KMS condition and detailed balance: neutron energy gain and loss on phonons

A neutron that passes through a warm solid can hand energy to the lattice or take energy from it. In thermal equilibrium the strengths of these two processes are tied together by temperature. The link follows from one property of the thermal density matrix: the factor exp(−βH) acts as a time evolution over the imaginary time βħ. The derivation below starts from this property, obtains the Kubo–Martin–Schwinger (KMS) condition, and ends with a lead solder bump at 80 K.

1. Premises and conventions

The sample is finite and held in place. Its Hamiltonian H does not depend on time and has discrete energies Eₙ with orthonormal eigenstates |n⟩. With β = 1/(k_B T), the sum

Z = Σₙ exp(−βEₙ)

is finite. Thermal averages are

⟨X⟩ = (1/Z) Tr[exp(−βH) X].

Operators evolve in the Heisenberg picture,

A(t) = exp(iHt/ħ) A exp(−iHt/ħ).

An operator without a time argument is taken at t = 0. With Aₘₙ = ⟨m|A|n⟩, the matrix elements of A(t) are

Aₘₙ(t) = Aₘₙ exp[i(Eₘ − Eₙ)t/ħ].

A and B are bounded operators, with norms ‖A‖ and ‖B‖. The spectrum of two operators is defined with the sign convention

S_AB(ω) = ∫ dt exp(iωt) ⟨A(t)B⟩,

where t runs from −∞ to ∞. Section 5 shows that, with this sign, ω > 0 means that the sample takes up the energy ħω.

2. A correlation function in complex time

Write the average with B on the left as a double sum over eigenstates, and let the time be a complex number z = t + is:

G(z) = ⟨B A(z)⟩ = (1/Z) Σₙₘ exp(−βEₙ) Bₙₘ Aₘₙ exp[i(Eₘ − Eₙ)z/ħ].   (1)

The sum defines G(z) wherever it converges. The size of one term, apart from 1/Z, is

|Bₙₘ| |Aₘₙ| exp[−(β − s/ħ)Eₙ − (s/ħ)Eₘ].

Take 0 ≤ s ≤ βħ and put λ = s/(βħ), so that 0 ≤ λ ≤ 1. The exponent is then −β[(1 − λ)Eₙ + λEₘ]. Because the exponential function is convex,

exp{−β[(1 − λ)Eₙ + λEₘ]} ≤ (1 − λ) exp(−βEₙ) + λ exp(−βEₘ) ≤ exp(−βEₙ) + exp(−βEₘ).

This bound does not contain z. It remains to show that it can be summed. For fixed n, the Cauchy–Schwarz inequality gives

Σₘ |Bₙₘ| |Aₘₙ| ≤ (Σₘ |Bₙₘ|²)^½ (Σₘ |Aₘₙ|²)^½ ≤ ‖B‖ ‖A‖,

since the two sums of squares are the squared lengths of B†|n⟩ and A|n⟩. The same estimate holds for the sum over n at fixed m. The bounds of all terms therefore add up to at most 2Z‖A‖‖B‖.

By the Weierstrass test, the sum (1) converges absolutely and uniformly in the closed strip 0 ≤ Im z ≤ βħ. Each term is analytic in z. Hence G is continuous in the closed strip and analytic in its interior. The width of the strip is βħ.

3. The KMS condition

Evaluate G on the upper edge, z = t + iβħ. The last factor in (1) becomes

exp[i(Eₘ − Eₙ)t/ħ] exp[−β(Eₘ − Eₙ)].

The second exponential turns the weight exp(−βEₙ) into exp(−βEₘ):

G(t + iβħ) = (1/Z) Σₙₘ exp(−βEₘ) Aₘₙ exp[i(Eₘ − Eₙ)t/ħ] Bₙₘ.

Absolute convergence permits the sum over n to be done first. It forms the product A(t)B, and the sum over m forms the thermal trace. The result is the KMS condition,

⟨A(t)B⟩ = ⟨B A(t + iβħ)⟩.   (2)

In operator form the same step reads

exp(−βH) A(t) = A(t + iβħ) exp(−βH),

followed by a cyclic shift of A(t + iβħ) to the right end of the trace. The sign of the shift follows from the choice of A(t): the factor exp[iH(iβħ)/ħ] equals exp(−βH).

Condition (2) connects the two edges of the strip. On the lower edge G is the average with B on the left. On the upper edge it is the average with B on the right. The two operator orders are thus boundary values of a single analytic function.

4. Periodicity in imaginary time

Imaginary time τ is introduced by t = −iτ:

A[τ] = exp(Hτ/ħ) A exp(−Hτ/ħ).

Square brackets mark this argument. For systems that exchange particles with a reservoir, H is replaced by K = H − μN in both the weight and the evolution, where μ is the chemical potential and N the particle number. The steps of Sections 2 and 3 stay the same if the sum for Z with K converges. For unbounded operators, the absolute convergence of the sums is an added premise.

Let ζ = −1 if A and B are both fermionic and ζ = +1 if both are bosonic. The function ordered in imaginary time is

C(τ) = ⟨A[τ] B⟩ for 0 < τ < βħ,
C(τ) = ζ ⟨B A[τ]⟩ for −βħ < τ < 0.

Take 0 < τ < βħ. Then τ − βħ lies in the second range. Setting t = −iτ in (2) gives the complex time

−iτ + iβħ = −i(τ − βħ),

which lies inside the strip of Section 2. The termwise calculation of Section 3 holds there too, so

⟨A[τ] B⟩ = ⟨B A[τ − βħ]⟩.

Multiplication by ζ, with ζ² = 1, yields

C(τ − βħ) = ζ C(τ).   (3)

Bosonic functions are periodic and fermionic functions are antiperiodic. The statement concerns ordering in imaginary time. If C is continued to all τ by (3), a Fourier component exp(−iντ) must satisfy exp(−iνβħ) = ζ. This gives ν = 2πk/(βħ) for bosons and ν = (2k + 1)π/(βħ) for fermions, with integer k.

A single electron level shows the minus sign. Consider a model trap level in a gate oxide that holds zero or one electron, with K = ξc†c, where ξ is the level energy measured from μ. Its occupation is f = 1/[exp(βξ) + 1]. With A = c and B = c†, the evolution gives c[τ] = c exp(−ξτ/ħ), and therefore

C(τ) = (1 − f) exp(−ξτ/ħ) for τ > 0,
C(τ) = −f exp(−ξτ/ħ) for τ < 0.

Going back by βħ multiplies the exponential by exp(βξ). Since f exp(βξ) = 1 − f, the result is C(τ − βħ) = −C(τ), as (3) requires.

The path integral shows the bosonic case as geometry. Take one coordinate x, split βħ into N steps of length ε, and insert a complete set of positions between the steps:

Z = ∫ dx₀ … dx_(N−1) Π_j ⟨x_(j+1)| exp(−εH/ħ) |x_j⟩, with x_N = x₀,

where j runs from 0 to N − 1. The trace has joined the ends, so each path is a closed loop. If A and B are functions of x, then ⟨A[kε] B⟩ is obtained by placing A(x_k) B(x₀) in the integrand and dividing by Z. The labels k and k − N denote the same point of the loop. This is the periodicity (3) with ζ = +1.

5. From KMS to detailed balance

Return to real time. A single phase has the Fourier transform

∫ dt exp(iωt) exp[i(Eₘ − Eₙ)t/ħ] = 2π δ(ω − (Eₙ − Eₘ)/ħ).

Equations that contain such delta functions hold after multiplication by a smooth function that vanishes outside a finite frequency range, and integration over ω. The two operator orders have the transforms

∫ dt exp(iωt) ⟨A(t)B⟩ = (2π/Z) Σₙₘ exp(−βEₘ) Aₘₙ Bₙₘ δ(ω − (Eₙ − Eₘ)/ħ),   (4)

∫ dt exp(iωt) ⟨B A(t)⟩ = (2π/Z) Σₙₘ exp(−βEₙ) Aₘₙ Bₙₘ δ(ω − (Eₙ − Eₘ)/ħ).   (5)

In (4) the thermal weight belongs to the state m, which is the initial state. The delta function sets Eₙ = Eₘ + ħω. Positive ω therefore means that the sample goes up in energy, as announced in Section 1.

The two lines differ in the weight alone. Where the delta function acts, exp(−βEₙ) = exp(−βħω) exp(−βEₘ). Hence

∫ dt exp(iωt) ⟨B A(t)⟩ = exp(−βħω) S_AB(ω).   (6)

This is the KMS condition in frequency space: the shift of t by iβħ multiplies a component exp(−iωt) by exp(βħω).

The left side of (6) can be written as a spectrum of its own. Since exp(−βH) commutes with the evolution, a common time shift leaves an average unchanged, and ⟨B A(t)⟩ = ⟨B(−t) A⟩. Replacing t by −t under the integral gives

∫ dt exp(iωt) ⟨B(−t) A⟩ = ∫ dt exp(−iωt) ⟨B(t) A⟩ = S_BA(−ω).

Thus

S_BA(−ω) = exp(−βħω) S_AB(ω).   (7)

For a Hermitian operator with B = A, both sides contain the same function S = S_AA:

S(−ω) = exp(−βħω) S(ω).   (8)

When A is not Hermitian, (7) with B = A† relates two spectra. This case is needed for neutrons.

6. Check on one phonon mode

Let u be the coordinate of a harmonic mode with mass M and angular frequency Ω. Write

u = ℓ(a + a†), ℓ² = ħ/(2MΩ), a(t) = a exp(−iΩt).

With x = βħΩ, the mean occupation is

n = Σₖ k exp(−kx) / Σₖ exp(−kx) = 1/[exp(x) − 1].

The averages ⟨aa⟩ and ⟨a†a†⟩ vanish, while ⟨a†a⟩ = n and ⟨aa†⟩ = n + 1. Therefore

⟨u(t)u⟩ = ℓ² [(n + 1) exp(−iΩt) + n exp(iΩt)],
⟨u u(t)⟩ = ℓ² [(n + 1) exp(iΩt) + n exp(−iΩt)].

The coordinate u is unbounded. It connects neighbouring levels with squared elements ℓ²(k + 1), and the sum of (k + 1) exp(−kx) converges, so the argument of Section 2 still applies.

Replace t by t + iβħ in the second line. The first term gains exp(−x) and the second gains exp(x). From n = 1/[exp(x) − 1] follow (n + 1) exp(−x) = n and n exp(x) = n + 1. The second line turns into the first, which confirms (2).

In imaginary time the first line becomes, for 0 < τ < βħ,

C(τ) = ℓ² cosh[Ω(βħ/2 − τ)] / sinh(βħΩ/2).

The spectrum has two lines,

S(ω) = 2πℓ² [(n + 1) δ(ω − Ω) + n δ(ω + Ω)].

The line at +Ω belongs to the creation of a phonon, with weight n + 1. The line at −Ω belongs to its absorption, with weight n. Their ratio is n/(n + 1) = exp(−βħΩ), in agreement with (8).

7. Neutron scattering

A neutron of mass m_N enters with wave vector k_i and energy E_i and leaves with k_f and E_f. Define the transfers to the sample by

Q = k_i − k_f, ħω = E_i − E_f.

Energy loss of the neutron means ω > 0, and energy gain means ω < 0. The premises are a single scattering event in first Born approximation, and a contact interaction that leaves all spins unchanged:

V = (2πħ²/m_N) Σ_j b_j δ(r − R_j).

Here R_j is the position operator of nucleus j and b_j its real, fixed scattering length. Between plane waves normalised in a volume v, the neutron part of the matrix element is

⟨k_f|V|k_i⟩ = g ρ_Q, g = 2πħ²/(m_N v), ρ_Q = Σ_j b_j exp(iQ·R_j).

The operator ρ_Q acts on the sample. It is bounded by Σ_j |b_j|, and ρ_Q† = ρ_(−Q). Fermi's golden rule, averaged over initial and summed over final states of the sample, gives the transition rate

W(k_i → k_f) = (2π/ħ) g² (1/Z) Σₙₘ exp(−βEₘ) |⟨n|ρ_Q|m⟩|² δ(ħω − Eₙ + Eₘ).

Compare this with (4) for A = ρ_Q† and B = ρ_Q. The product AₘₙBₙₘ is |⟨n|ρ_Q|m⟩|². With δ(ħω − Eₙ + Eₘ) = (1/ħ) δ(ω − (Eₙ − Eₘ)/ħ), the rate is

W(k_i → k_f) = (g²/ħ²) S(Q, ω), S(Q, ω) = ∫ dt exp(iωt) ⟨ρ_Q†(t) ρ_Q⟩.   (9)

Relation (7) exchanges ρ_Q† and ρ_Q, which reverses Q:

S(−Q, −ω) = exp(−βħω) S(Q, ω).   (10)

The reversed process k_f → k_i has the transfers −Q and −ω. By (9) and (10), its rate is

W(k_f → k_i) = exp(−βħω) W(k_i → k_f).

Multiply by exp(−βE_f) and use E_f + ħω = E_i:

exp(−βE_f) W(k_f → k_i) = exp(−βE_i) W(k_i → k_f).

If neutron states are populated in proportion to exp(−βE), each transition is balanced by its own reverse. This is detailed balance.

For a comparison of gain and loss at the same Q, we add a premise that is sufficient: H is invariant under time reversal, and there is no applied magnetic field and no magnetic order. The time-reversal operator Θ is antiunitary and leaves R_j unchanged. It turns i into −i, so Θρ_QΘ⁻¹ = ρ_(−Q), and

|⟨Θn|ρ_(−Q)|Θm⟩| = |⟨n|ρ_Q|m⟩|.

The states Θ|n⟩ form an eigenbasis with the same energies. The sum over all states therefore gives S(−Q, ω) = S(Q, ω), and (10) becomes

S(Q, −ω) = exp(−βħω) S(Q, ω).   (11)

For a large sample whose lines merge into a continuous spectrum, (11) carries over, because the two sides agree in every integral over a smooth window before the limit is taken.

The cross-section follows from the rate (9) with the density of final neutron states and the incident flux. The number of final states in dΩ_f dE_f is v m_N k_f/(8π³ħ²) dΩ_f dE_f, and the flux is ħk_i/(m_N v). Multiplying (9) by the first and dividing by the second gives

d²σ/(dΩ_f dE_f) = [1/(2πħ)] (k_f/k_i) S(Q, ω).   (12)

At fixed E_i and Q, and for 0 < ħω < E_i, the ratio of gain to loss is therefore

σ_gain/σ_loss = [(E_i + ħω)/(E_i − ħω)]^½ exp(−βħω),   (13)

where σ_gain and σ_loss are the cross-sections (12) at −ω and +ω. The square root is the ratio of the two final wave numbers.

8. Illustration: a lead solder bump at 80 K

Model the bump as pure lead that meets the premises above. The Debye temperature of lead is 105 K (compiled value, Wikipedia; temperature not stated). In the Debye model the phonon energies extend from zero to k_B times this temperature. Choose the middle of that range:

ħω = k_B θ_D/2 = 4.52 meV.

The thermal energy is k_B T = 6.89 meV, and the strip of Section 2 has the width βħ = 95.5 fs. The exponent is

βħω = θ_D/(2T) = 0.656.

Equation (11) then gives

S(Q, −ω)/S(Q, ω) = exp(−βħω) = 0.519.

The phonon picture leads to the same number. The occupation of a mode at this energy is n = 1.08, and n/(n + 1) = 0.519.

For the cross-section, assume an incident energy of 25 meV and a wave-vector transfer of 3 Å⁻¹, at which S is assumed to be continuous and nonzero at both frequencies. The angle α between k_i and Q follows from k_f = k_i − Q and the energy transfer:

cos α = (Q² + 2m_N ω/ħ)/(2k_i Q).

To keep Q fixed in the crystal, the incident beam is set at α = 57.5° for the loss measurement and, with −ω in place of ω, at α = 70.9° for the gain measurement. The final wave numbers are 3.14 Å⁻¹ for loss and 3.77 Å⁻¹ for gain. Equation (13) yields

σ_gain/σ_loss = 1.20 × 0.519 = 0.623.

How does the ratio of gain to loss change with the energy transfer, and how much of it is due to the final wave numbers? The plot shows the ratios (11) and (13) against ħω at T = 80 K and E_i = 25 meV, with the same Q for gain and loss; the vertical line marks the phonon energy chosen above. Both ratios fall from 1 as ħω grows, but the cross-section ratio falls more slowly, because the factor k_f/k_i favours the neutrons that gain energy.

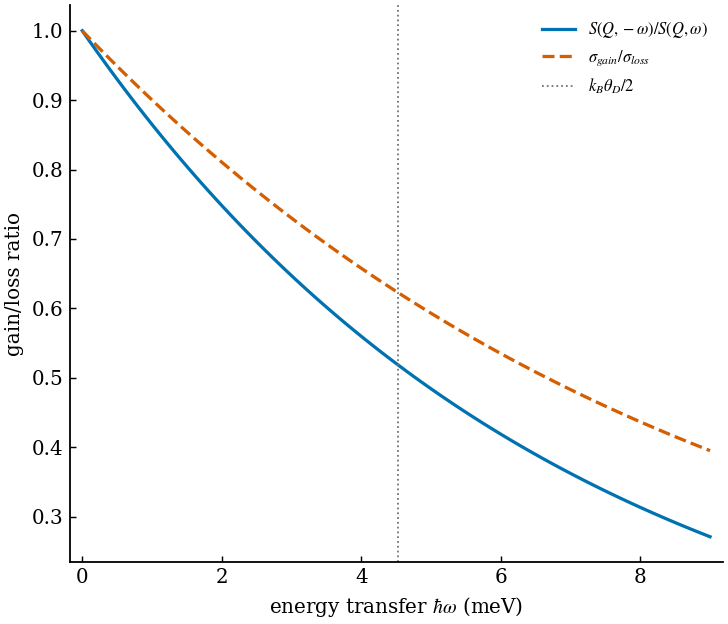

The same relation serves as a thermometer. Let r = S(Q, −ω)/S(Q, ω) be the ratio of the two cross-sections, each divided by its factor k_f/k_i. Solving (11) for temperature gives

T = ħω/[k_B ln(1/r)].

Differentiation at fixed ω gives δT/T = (δr/r)/ln(1/r) to first order. For an assumed relative error of 2 percent in r, the temperature error at 80 K is 2.44 K. The scattering lengths and the size of the bump do not enter, because they cancel in r.